\section*{The Kane momentum matrix element, from band edge to optical gain}

The interband momentum matrix element enters two things at once: the electron mass at the conduction-band edge, and the strength of absorption and gain. Six problems link the two. Cover each solution until you have answered the prediction in front of it.

\textbf{Conventions.} SI units are used, $m_0$ is the free-electron mass and $e>0$ the elementary charge. The crystal is a direct-gap zinc-blende semiconductor with gap $E_g>0$ and spin-orbit splitting $\Delta>0$. Energies are counted from the valence-band top. The basis holds one $s$-like conduction function $S$ and three $p$-like valence functions $X,Y,Z$, each with spin $\uparrow$ or $\downarrow$: eight states. The phase of $S$ is chosen so that
\begin{equation}
\langle S|p_i|X_j\rangle=p_0\,\delta_{ij},\qquad p_0>0,\qquad
E_P=\frac{2p_0^2}{m_0},\qquad P=\frac{\hbar p_0}{m_0}.
\label{def}
\end{equation}
Coupling to all other bands and the $k$-dependent part of the spin-orbit interaction are dropped.

\subsection*{Problem 1. Which valence states does spin-orbit coupling select?}
Within the $p$ functions the spin-orbit term is $(\Delta/3)\,\mathbf L\cdot\boldsymbol\sigma$, with $\mathbf L$ in units of $\hbar$. Find its levels and their states with quantisation axis $z$.

\textbf{Predict:} six states split into two groups. How many states does the upper group hold?

\paragraph{Solution.}
With $\mathbf J=\mathbf L+\boldsymbol\sigma/2$ and $L=1$,
\begin{equation}
\mathbf L\cdot\boldsymbol\sigma=J(J+1)-2-\tfrac34 ,
\end{equation}
which is $1$ for $J=3/2$ and $-2$ for $J=1/2$. The upper group has four states and lies $\Delta$ above the lower pair. One member of each pair is
\begin{equation}
\begin{array}{l}
|hh\rangle=\frac{1}{\sqrt2}(X+iY)\uparrow,\\[4pt]
|lh\rangle=\sqrt{\frac23}\,Z\uparrow-\frac{1}{\sqrt6}(X+iY)\downarrow,\\[4pt]
|so\rangle=\frac{1}{\sqrt3}\left[Z\uparrow+(X+iY)\downarrow\right].
\end{array}
\label{states}
\end{equation}
Time reversal supplies the partners. The first two states lie at energy $0$, the third at $-\Delta$.

\subsection*{Problem 2. The secular equation}
Take $\mathbf k$ along $z$ and add the coupling $(\hbar/m_0)\,k\,p_z$. Find the equation for the energies.

\textbf{Predict:} one state in (\ref{states}) contains no $Z$. What does $p_z$ do to it?

\paragraph{Solution.}
The operator $p_z$ joins $S$ to $Z$ alone, so the heavy-hole state stays uncoupled. The states $S\uparrow$, $lh$, $so$ form a closed block. With $E'=E-\hbar^2k^2/2m_0$, the energies $E'$ are the eigenvalues of
\begin{equation}
H'=\left(\begin{array}{ccc}
E_g&\sqrt{2/3}\,Pk&\sqrt{1/3}\,Pk\\
\sqrt{2/3}\,Pk&0&0\\
\sqrt{1/3}\,Pk&0&-\Delta
\end{array}\right).
\end{equation}
Setting $\det(H'-E')=0$ gives
\begin{equation}
E'(E'-E_g)(E'+\Delta)=P^2k^2\left(E'+\tfrac23\Delta\right).
\label{sec}
\end{equation}
The model contains one scalar spin-orbit term and one isotropic coupling $p_0\delta_{ij}$. It is therefore isotropic, and (\ref{sec}) holds for every direction of $\mathbf k$ if the quantisation axis is turned along $\mathbf k$.

\subsection*{Problem 3. From coupling to mass}
Find the conduction mass $m_c$ and the light-hole mass $m_{lh}$ at small $k$.

\textbf{Predict:} coupling makes two levels repel. Does it make the conduction electron lighter or heavier than $m_0$?

\paragraph{Solution.}
Near the conduction edge put $E'=E_g+\delta$ in (\ref{sec}) and keep terms of order $k^2$:
\begin{equation}
\delta=\frac{P^2k^2\,(E_g+2\Delta/3)}{E_g(E_g+\Delta)},\qquad
P^2=\frac{\hbar^2}{2m_0}E_P .
\end{equation}
Restoring $\hbar^2k^2/2m_0$ and comparing with $\hbar^2k^2/2m_c$ gives
\begin{equation}
\frac{m_0}{m_c}=1+E_P\,\frac{E_g+2\Delta/3}{E_g(E_g+\Delta)} .
\label{mass}
\end{equation}
The added term is positive, so the electron is lighter than $m_0$.

Near $E'=0$ the same equation gives $E'=-2P^2k^2/(3E_g)$. With the hole energy counted downwards,
\begin{equation}
\frac{m_0}{m_{lh}}=\frac{2E_P}{3E_g}-1 ,
\label{mlh}
\end{equation}
which describes a hole if $2E_P>3E_g$. The uncoupled heavy-hole level follows $+\hbar^2k^2/2m_0$ and bends upwards. A downward-bending heavy-hole band thus needs the dropped bands, and its mass $m_{hh}$ enters below as a separate parameter.

\subsection*{Problem 4. Polarisation and the average over directions}
Light has the real unit polarisation vector $\hat e$ at angle $\theta$ to $\mathbf k$. For each valence band, sum $|\hat e\cdot\mathbf p|^2$ over the two conduction and two valence spin states, then average over the directions of $\mathbf k$. Use the states in the limit $k\to0$.

\textbf{Predict:} for $\hat e$ parallel to $\mathbf k$, which of the two upper bands is dark?

\paragraph{Solution.}
Take $z$ along $\mathbf k$. Then $e_z^2=\cos^2\theta$ and $e_x^2+e_y^2=\sin^2\theta$. Different conduction spins are different final states, so their squared amplitudes add. From (\ref{states}), with a factor $2$ for the partners,
\begin{equation}
\Sigma_{hh}=p_0^2\sin^2\theta,\qquad
\Sigma_{lh}=p_0^2\left(\tfrac43\cos^2\theta+\tfrac13\sin^2\theta\right).
\label{ang}
\end{equation}
The heavy-hole band is dark for $\hat e\parallel\mathbf k$. Over the sphere $\langle\cos^2\theta\rangle=1/3$ and $\langle\sin^2\theta\rangle=2/3$, hence
\begin{equation}
\langle\Sigma_{hh}\rangle=\langle\Sigma_{lh}\rangle=\tfrac23\,p_0^2 .
\label{avg}
\end{equation}
The two bands depend differently on $\theta$ but agree on average.

\subsection*{Problem 5. Where does the spin factor go?}
Find the absorption coefficient for transitions from one valence band $v$ to the conduction band. The bands are isotropic and parabolic, the refractive index $n_r$ is real, and the photon momentum is neglected.

\textbf{Predict:} the joint density of states will carry a spin factor $2$. What must then happen to the four-fold spin sum (\ref{avg})?

\paragraph{Solution.}
For the vector potential $\hat eA_0\cos\omega t$ the part of the perturbation that absorbs a photon has amplitude $(eA_0/2m_0)\,\hat e\cdot\mathbf p$. The mean energy flux is $n_rc\varepsilon_0\omega^2A_0^2/2$. Fermi's golden rule gives the net rate of upward transitions. Multiplying it by $\hbar\omega$ and dividing by the flux yields
\begin{equation}
\alpha_v=\frac{\pi e^2}{n_rc\varepsilon_0m_0^2\omega}
\int\!\frac{d^3k}{(2\pi)^3}\,\Sigma_v\,
\delta(E_c-E_v-\hbar\omega)\,(f_v-f_c).
\end{equation}
The energies and occupations depend on $|\mathbf k|$ alone, so $\Sigma_v$ may be replaced by its average. Let $1/m_r=1/m_c+1/m_v$. The joint density with both spins counted is
\begin{equation}
\rho_r=2\int\!\frac{d^3k}{(2\pi)^3}\,\delta(E_c-E_v-\hbar\omega)
=\frac{1}{2\pi^2}\left(\frac{2m_r}{\hbar^2}\right)^{3/2}\!\sqrt{\hbar\omega-E_g}.
\label{rho}
\end{equation}
Since $\rho_r$ has taken a factor $2$, the matrix element keeps half of the spin sum:
\begin{equation}
\alpha_v=\frac{\pi e^2}{n_rc\varepsilon_0m_0^2\omega}\,M^2\rho_r\,(f_v-f_c),
\qquad
M^2=\tfrac12\langle\Sigma_v\rangle=\frac{p_0^2}{3}=\frac{m_0E_P}{6}.
\label{alpha}
\end{equation}
This $M^2$ is the averaged $|\hat e\cdot\mathbf p_{cv}|^2$ for the heavy-hole band, and again for the light-hole band. Eliminating $E_P$ with (\ref{mass}),
\begin{equation}
M^2=\frac{m_0}{6}\left(\frac{m_0}{m_c}-1\right)
\frac{E_g(E_g+\Delta)}{E_g+2\Delta/3}.
\label{final}
\end{equation}

\subsection*{Problem 6. A narrow-gap layer under injection}
Consider a model of Hg$_{1-x}$Cd$_x$Te with $x=$ 0.3 at 77 K. Its assumed parameters are $E_g=$ 0.25 eV, $\Delta=$ 1.0 eV, $m_c=$ 0.018 $m_0$, $m_{hh}=$ 0.5 $m_0$ and $n_r=$ 3.5. The layer is undoped and holds equal injected densities $n=p=$ 10¹⁷ cm$^{-3}$, each in its own quasi-equilibrium at the stated temperature. Find $E_P$, $M^2$ and the gain at a photon energy 10 meV above the gap.

\textbf{Predict:} both bands share the same $M^2$. Which one gives more gain?

\paragraph{Solution.}
\emph{Matrix element.} Equation (\ref{mass}), solved for $E_P$, gives $E_P=$ 18.6 eV. By (\ref{final}), $M^2/m_0=$ 3.10 eV. Equation (\ref{mlh}) then gives $m_{lh}=$ 0.0206 $m_0$.

\emph{Quasi-Fermi levels.} Let $F_c$ and $F_v$ be the quasi-Fermi levels of the conduction and valence bands. Define $\eta_c=(F_c-E_g)/k_BT$ and $\eta_v=-F_v/k_BT$. With $N_i=2(m_ik_BT/2\pi\hbar^2)^{3/2}$,
\begin{equation}
n=N_c\,\mathcal F_{1/2}(\eta_c),\qquad
p=(N_{hh}+N_{lh})\,\mathcal F_{1/2}(\eta_v),
\end{equation}
\begin{equation}
\mathcal F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt y\,dy}{1+e^{y-\eta}} .
\end{equation}
The roots are $\eta_c=$ 6.45 and $\eta_v=$ −2.42. Therefore $F_c-F_v$ exceeds $E_g$ by 26.7 meV. This is more than the photon's excess energy, so $F_c-F_v>\hbar\omega$. For a vertical transition $E_c-E_v=\hbar\omega$, and this inequality makes $f_c>f_v$: the light is amplified.

\emph{Gain.} Momentum conservation divides the excess energy $u=\hbar\omega-E_g$ into $um_r/m_c$ for the electron and $um_r/m_v$ for the hole. Hence
\begin{equation}
f_c=\frac{1}{1+e^{um_r/(m_ck_BT)-\eta_c}},\qquad
1-f_v=\frac{1}{1+e^{um_r/(m_vk_BT)-\eta_v}} .
\end{equation}
The gain is $g=-\alpha_{hh}-\alpha_{lh}$. Let $\alpha_0$ be the value of (\ref{alpha}) for $f_v-f_c=1$:

\begin{center}
\begin{tabular}{lccc}
Band & $\alpha_0$ (cm$^{-1}$) & $f_c-f_v$ & Gain (cm$^{-1}$)\\
\hline
Heavy hole & 1170 & 0.0708 & 82.6\\
Light hole & 479 & 0.0385 & 18.4
\end{tabular}
\end{center}

The heavy-hole band gives more gain. Its larger reduced mass raises $\rho_r$, and its inversion factor $f_c-f_v$ is larger too. The total gain of the model layer is
\begin{equation}
g=\frac{\pi e^2}{n_rc\varepsilon_0m_0^2\omega}\,\frac{m_0E_P}{6}
\sum_{v=hh,lh}\rho_{r,v}\,(f_c-f_v)_v ,
\end{equation}
which evaluates to 101 cm$^{-1}$.

The sum over the two valence bands, $g=-\alpha_{hh}-\alpha_{lh}$, is plotted against the photon's excess energy, with the temperature held at 77 K, the densities at $n=p=$ 10¹⁷ cm$^{-3}$ and the other model parameters unchanged. The total gain first grows with the joint density of states, then falls as the inversion is lost, and the heavy-hole band gives the larger share throughout the gain region. Both contributions change sign together at $\hbar\omega=F_c-F_v$, 26.7 meV above the gap, and beyond it the layer absorbs.

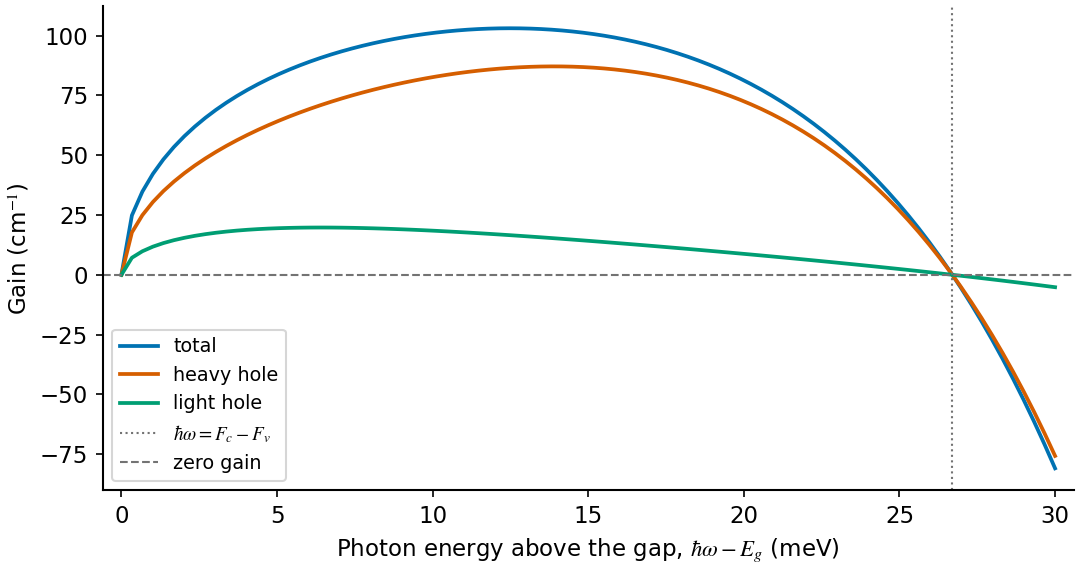

